# Plan: the energy to strip an ion, from three shots that missed

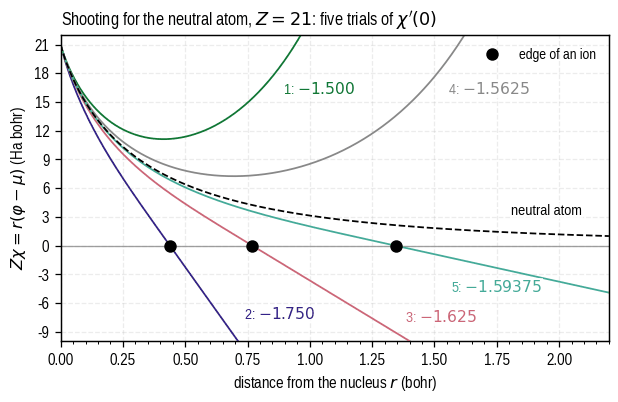

**Goal.** Find the energy needed to take the ion on the teal curve down to the ion on the salmon curve, without evaluating an energy functional. The figure already supplies an estimate, and one further shot will sharpen it.

**What the missed shots contain.** The curves solve the Thomas–Fermi equation for a nucleus of charge $Z=21$. Each label gives the trial slope $\chi'(0)$, taken with respect to $r/b$, where $b=0.321$ bohr. The search was for the neutral atom, but every curve that reaches zero describes a positive ion with $N$ electrons.

Beyond its black dot, such a curve is straight. No electrons remain there, so the electrostatic potential is $\varphi=(Z-N)/r$ and the plotted quantity becomes

$$r(\varphi-\mu)=(Z-N)-\mu r .$$

The downward slope is therefore $\mu$, the energy released per added electron, $-dE/dN$. Lay a ruler along the straight part and extend it back to $r=0$: it meets the vertical axis at the ion's net charge.

For the salmon line, the dot is at about 0.77 bohr and the line leaves the bottom of the frame, at $-10$, near 1.40 bohr. This gives

$$\mu\approx\frac{10}{1.40-0.77}\approx15.9\ \text{Ha},\qquad Z-N\approx15.9\times0.77\approx12.2 .$$

The ruler on the teal line gives a charge of about 7.7. The two ions thus differ by about 4.5 electrons; fractional numbers are allowed in this model.

**Estimate before the run.** The stripping energy is the integral of $\mu$ over those 4.5 electrons. In this model $E(N)$ is convex, so $\mu$ can only fall as electrons are added. The salmon slope then sets an upper limit, $4.5\times15.9\approx72$ Ha. Read the teal slope between its dot and the right-hand frame, and multiply it by 4.5 for the lower limit. The mean of the two slopes, about 10.8 Ha, gives a central estimate near 49 Ha, but the limits are too far apart to leave it there.

**The next shot.** Continuing the search for the neutral atom would place trial 6 between grey and teal. For the stripping energy it belongs between teal and salmon, aimed at a net charge of 10, halfway between the two ions. That choice halves the distance between the limits wherever the new $\mu$ falls: with equal electron steps on both sides, the two remaining uncertainties add up to half the old one.

1. Start with $\chi'(0)=-1.609375$, midway between trials 3 and 5.
2. Integrate past the zero and calculate the charge as edge radius times downward slope.
3. Adjust $\chi'(0)$ within the bracket until the charge is 10.0.
4. Recalculate the slopes and charges of trials 3 and 5 from the numerical solutions, replacing the ruler readings.
5. Apply the trapezoidal rule to the three values of $\mu$, and quote the new upper and lower limits with it.

**What to watch for.** If $\mu$ fell linearly with electron number, the new edge would lie at $10/10.8\approx0.93$ bohr. An edge farther out means a smaller $\mu$, and the estimate drops below 49 Ha.

I expect that outcome, because of the dark blue line. Find its slope and axis intercept in the same way. From dark blue to salmon, $\mu$ falls by about twice as much as from salmon to teal, although the charge step is slightly smaller. The decline is slowing as electrons are added, so the middle value should lie below the mean of its neighbours.

**Check and scope.** Afterwards, evaluate the total energies of the two end ions directly from their densities. Their difference must lie between the new limits; if it doesn't, suspect the edge slopes or the energy integration. The result will be a Thomas–Fermi energy. This model has no electron shells, so the smooth $\mu(N)$ should not be used to predict the successive ionisation energies of real scandium.